APPENDIX: LOCALISATION AND LOSS IN A SILICON GRATING GUIDE NEAR ITS BAND EDGE

1. Model and conventions

A silicon grating guide is modelled at a fixed frequency inside the pass band, close to the band edge. One Bloch mode travels in each direction with nonzero group velocity. Their slowly varying amplitudes a (forward, towards +z) and b (backward) are normalised so that |a|² and |b|² are the guided powers. They obey

da/dz = −(α/2) a + i q(z) b
db/dz = +(α/2) b − i q*(z) a     (1)

The disorder q is weak, circular complex Gaussian white noise, the limit of a short correlation length:

⟨q⟩ = 0, ⟨q(z) q(z′)⟩ = 0, ⟨q(z) q*(z′)⟩ = r δ(z − z′).

The coefficient α is uniform. It collects absorption and out-of-plane radiation, neither of which returns to the guide. The ends are matched. T and R are the transmitted and reflected fractions of the incident power, ln is the natural logarithm, and ⟨…⟩ is the mean over nominally equal guides. The localisation length is ξ = 1/r, set by backscatter alone.

The task is to find ξ from a made-up reading: guides of length L = 2 mm give ⟨ln T⟩ = −6. The assumed loss coefficient of the model is α = 2 mm⁻¹.

2. Wrong attempt

This attempt is wrong; it takes all the attenuation for localisation.

(W1) Coherent backscatter in a lossless guide gives ⟨ln T⟩ = −rL.
(W2) The reading therefore gives r = −⟨ln T⟩/L = 3 mm⁻¹.
(W3) Hence ξ = 1/r = 0.333 mm, and the guide is 6 localisation lengths long.

3. The symptom

For α = 0, equations (1) make |a|² − |b|² independent of z. At the input this difference is 1 − R, at the output it is T, so R + T = 1 in every single guide, whatever its disorder.

One guide of the made-up set reflects R = 0.2 and transmits T = 0.003. The sum is 0.203, and the fraction 0.797 of the incident power has left the guided modes. Localisation in a lossless guide cannot remove this power; it can only send it back to the input.

4. The faulty line

Line W1 is true under its premise α = 0. Line W2 is faulty: it applies W1 to a guide with α > 0 and so books absorption and radiation as backscatter.

5. Mended derivation

Joining two sections. Let section 1, on the input side, have transmission T₁ and amplitude reflection ρ₁ seen from its output side. Let section 2 have T₂ and amplitude reflection ρ₂ seen from its input side. Summing the round trips between them gives

T = T₁T₂ / |1 − ρ₁ρ₂|².     (2)

Replacing q by q exp(iφ) in section 2 alone leaves the statistics of q unchanged. By (1) it also leaves T₂ and |ρ₂| unchanged and turns ρ₂ into ρ₂ exp(−iφ). The phase θ of ρ₁ρ₂ is therefore uniform and independent of T₁, T₂ and x = |ρ₁ρ₂| < 1.

The phase average. From the series

−ln|1 − x exp(iθ)|² = 2 Σₙ xⁿ cos(nθ)/n, n = 1, 2, 3, …     (3)

the average over θ is zero. The logarithm of (2) then gives

⟨ln T⟩ = ⟨ln T₁⟩ + ⟨ln T₂⟩.     (4)

A thin section. For a section of length δ, equations (1) give ρ = i ∫ q* dz to lowest order, so ⟨R⟩ = rδ + O(δ²). The mean power lost from the guide is αδ + O(δ²). Hence ⟨ln T⟩ = −(r + α)δ + O(δ²). Adding such sections by (4) yields

⟨ln T⟩ = −(r + α)L.     (5)

For α = 0 this is the localisation law ⟨ln T⟩ = −rL, valid for every L within the model. For α > 0 the mean logarithm is still linear in L, so its slope alone cannot separate r from α. The mended line W2 is

r = −⟨ln T⟩/L − α.     (6)

6. What the lossless law says beyond the mean

In this section α = 0.

Incoherent transport. If powers are added instead of amplitudes, the forward and backward powers P₊ and P₋ obey dP₊/dz = dP₋/dz = −r(P₊ − P₋). The difference P₊ − P₋ is constant and equals T. With P₊(0) = 1 and P₋(L) = 0, integration gives 1 − rLT = T, so

T_inc = 1/(1 + rL).     (7)

The coherent mean. The average of 1/|1 − x exp(iθ)|² over θ is 1/(1 − x²). Adding a thin section to (2) then gives d⟨T⟩/dL = −r⟨T²⟩. Since ⟨T²⟩ ≥ ⟨T⟩², it follows that ⟨T⟩ ≤ 1/(1 + rL). The coherent mean transmission does not exceed the incoherent value and tends to zero for large rL.

The variance. Let V be the variance of ln T. The phase term (3) has zero mean at fixed T₁ and T₂, so its mean square adds to the variances of the two sections. That mean square is 2 Σₙ x²ⁿ/n². For an added thin section its average is 2rδ⟨R⟩ + O(δ²), while the thin section's own variance is O(δ²). With ⟨R⟩ = 1 − ⟨T⟩,

dV/dL = 2r(1 − ⟨T⟩).     (8)

The bound on ⟨T⟩ gives, after integration from V(0) = 0,

2rL − 2 ln(1 + rL) ≤ V ≤ 2rL.     (9)

Therefore V/(2rL) → 1 as rL → ∞.

7. Size of the error

Equation (6) gives r = 1 mm⁻¹ and ξ = 1 mm. These values rest on the assumed α and belong to the model guide.

The plot below shows the localisation length ξ inferred through (6) as the loss coefficient α is varied, with the reading ⟨ln T⟩ = −6 and the length L = 2 mm held fixed. The mended value agrees with the wrong attempt only at α = 0, and it rises ever more steeply as α grows towards the measured slope of 3 mm⁻¹.

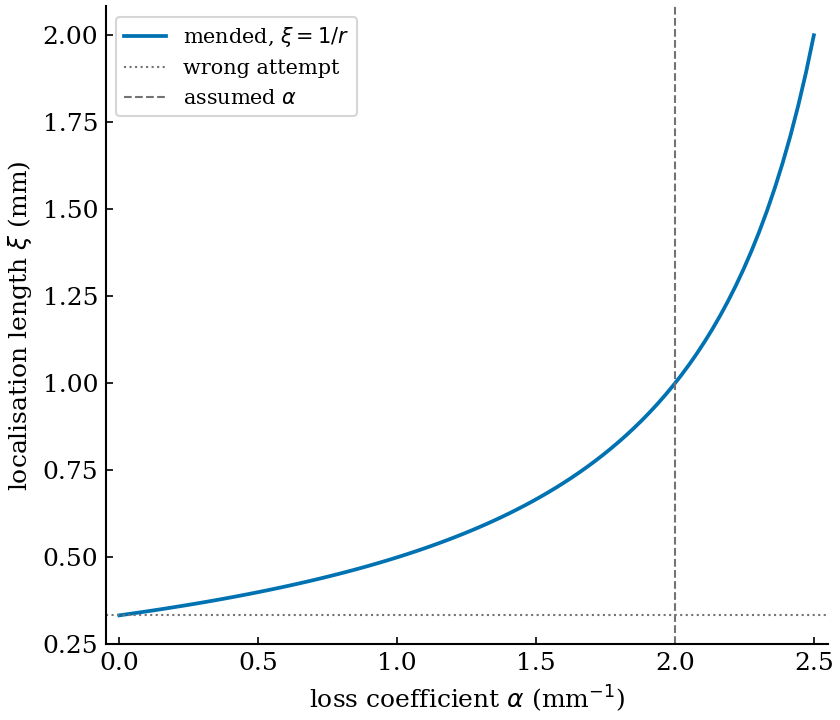

Quantity | Wrong attempt | Mended
r (mm⁻¹) | 3 | 1
ξ (mm) | 0.333 | 1
L/ξ | 6 | 2
exp⟨ln T⟩ with α set to zero | 0.00248 | 0.135
T_inc with α set to zero | 0.143 | 0.333
Bounds on V with α set to zero | 8.11 to 12 | 1.80 to 4

The wrong attempt overstates the backscatter, and understates the localisation length, by the factor

1 + α/r = 3.

Of the measured slope of −⟨ln T⟩, 66.7 per cent comes from absorption and radiation. The two intervals for V do not overlap, so the error also changes the predicted spread of ln T among lossless guides with the inferred backscatter.

The corrected statement for the model is: the typical transmission exp⟨ln T⟩ decays at the rate r + α, while the localisation length is 1/r.